# Does half the carbon residue block half the surface?

**Question.** I have a Si(100) surface with organic residue on it and heat it to 950 °C before epitaxy. Assume that the carbon ends up in SiC islands, which block the silicon underneath. What happens to the blocked area if I change one thing at a time?

- **A.** The carbon dose is halved, and the number of islands stays the same.
- **B.** The carbon dose is halved, and the size of the islands stays the same.
- **C.** The dose stays the same, but there are eight times as many islands.
- **D.** A hotter hold merges the islands in groups of four, with no carbon lost.

I would have guessed a factor of one half for A and no change for C and D, since the amount of SiC is the same in both.

---

**Answer.** The blocked area falls in A, B and D and rises in C. Your factor of one half belongs to B, but not to A. In C and D the volume of SiC is conserved, but its footprint is not.

## The model

Let $Q$ be the number of carbon atoms per surface area, all of them collected into $N$ equal islands per area. Each island is a hemisphere of radius $r$ with its flat face on the silicon, and $n_C$ is the number of carbon atoms per volume of SiC. The islands sit in a square array and do not overlap. "Blocked" means covered by a flat face.

## Reasoning first

The volume of an island scales as $r^3$ and its footprint as $r^2$, so the footprint scales as volume to the power $2/3$.

- **A:** Each island keeps half its volume, and therefore $2^{-2/3}$ of its footprint. This is more than half, so the blocked area falls by less than the dose does.
- **B:** Half as many discs of the same size cover half the area.
- **C:** Each island has one eighth of the volume, half the radius and a quarter of the footprint. Eight times as many of them cover twice the area.
- **D:** Each merged island has four times the volume and $4^{2/3}$ times the footprint, but there are a quarter as many. The blocked area changes by $4^{2/3}/4 = 4^{-1/3}$, so it falls.

## Now the calculation

A hemisphere has volume $\tfrac{2}{3}\pi r^3$. Counting carbon atoms per surface area gives

$$Q = N\,n_C\,\frac{2\pi r^3}{3}
\quad\Rightarrow\quad
r = \left(\frac{3Q}{2\pi N n_C}\right)^{1/3}.$$

Without overlap, the blocked fraction is the number of discs per area times the area of one disc:

$$\theta = \pi N r^2 = \pi^{1/3} N^{1/3}\left(\frac{3Q}{2 n_C}\right)^{2/3}.$$

At fixed $n_C$, this means $\theta \propto N^{1/3}Q^{2/3}$.

For numbers, take a model surface with an assumed dose $Q$ = 10¹⁴ cm$^{-2}$, an assumed island density $N$ = 10¹⁰ cm$^{-2}$ and an assumed carbon density $n_C$ = 5 × 10²² cm$^{-3}$. The formulas then give:

| Case | Dose | Islands per area | $r$ (nm) | $\theta$ (%) | $\theta/\theta_{\text{start}}$ |
|---|---|---|---|---|---|
| Start | $Q$ | $N$ | 4.57 | 0.656 | 1 |
| A | $Q/2$ | $N$ | 3.63 | 0.413 | 0.630 |
| B | $Q/2$ | $N/2$ | 4.57 | 0.328 | 0.500 |
| C | $Q$ | $8N$ | 2.29 | 1.31 | 2 |
| D | $Q$ | $N/4$ | 7.26 | 0.413 | 0.630 |

The absolute values belong to this model surface. The ratios in the last column follow from the exponents and do not depend on the three assumed values, provided that the islands stay apart.

That condition can be checked. The array has spacing $N^{-1/2}$, so neighbouring discs stay apart if $2r\sqrt N < 1$. Since $2r\sqrt N = 2\sqrt{\theta/\pi}$, the case with the largest blocked fraction is the most crowded. This is C, where $2r\sqrt N$ = 0.129, so the condition holds in every row.

## Why A and D agree

Cubing the blocked fraction gives

$$\theta^3 = \frac{9\pi}{4}\,\frac{N Q^2}{n_C^2}.$$

Two surfaces with the same $n_C$ and the same $NQ^2$ are therefore equally blocked. Halving $Q$ and dividing $N$ by four both reduce $NQ^2$ to a quarter. The islands themselves differ: those in D have twice the radius of those in A, and there are a quarter as many.

Both curves rise with the island density $N$: they show the blocked fraction $\theta$ for the full dose $Q$ = 10¹⁴ cm$^{-2}$ and for half of it, with $n_C$ held at 5 × 10²² cm$^{-3}$. The points mark the five cases of the table. The horizontal line meets the half-dose curve at A and the full-dose curve at D, where fewer islands give the same blocked fraction.

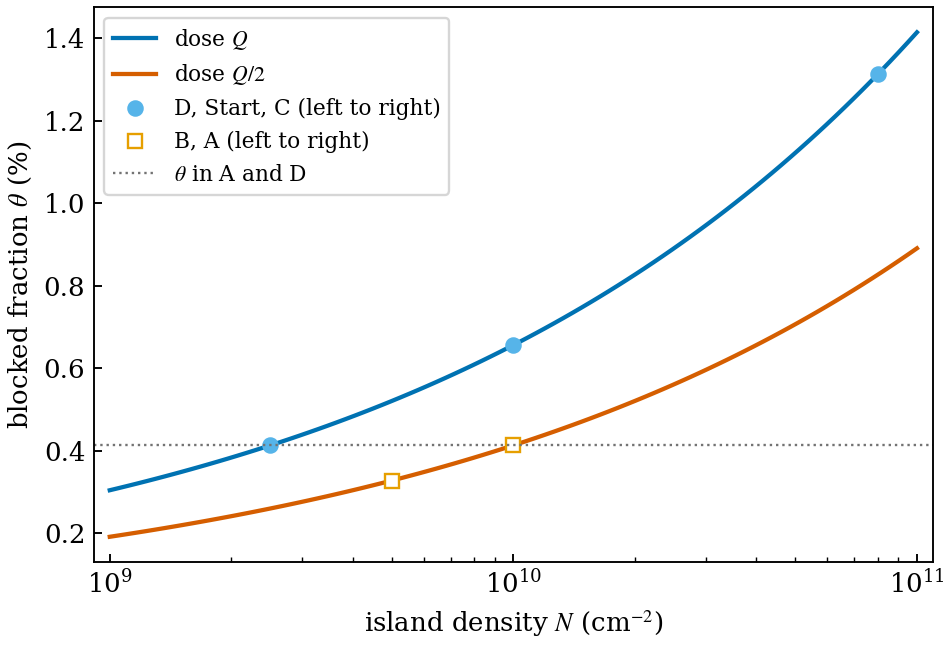

## What about the temperature itself?

Temperature does not appear in $\theta$. It acts through the quantities that do, and for small changes at fixed $n_C$

$$\frac{d\theta}{\theta} = \frac13\,\frac{dN}{N} + \frac23\,\frac{dQ}{Q}.$$

If a hotter hold changes neither $N$ nor $Q$, the blocked fraction stays put. If it merges islands at constant $Q$, the first term is negative and the blocked fraction falls, as in D. A given small relative reduction in dose at fixed $N$ lowers $\theta$ twice as much as the same relative reduction in island number at fixed $Q$.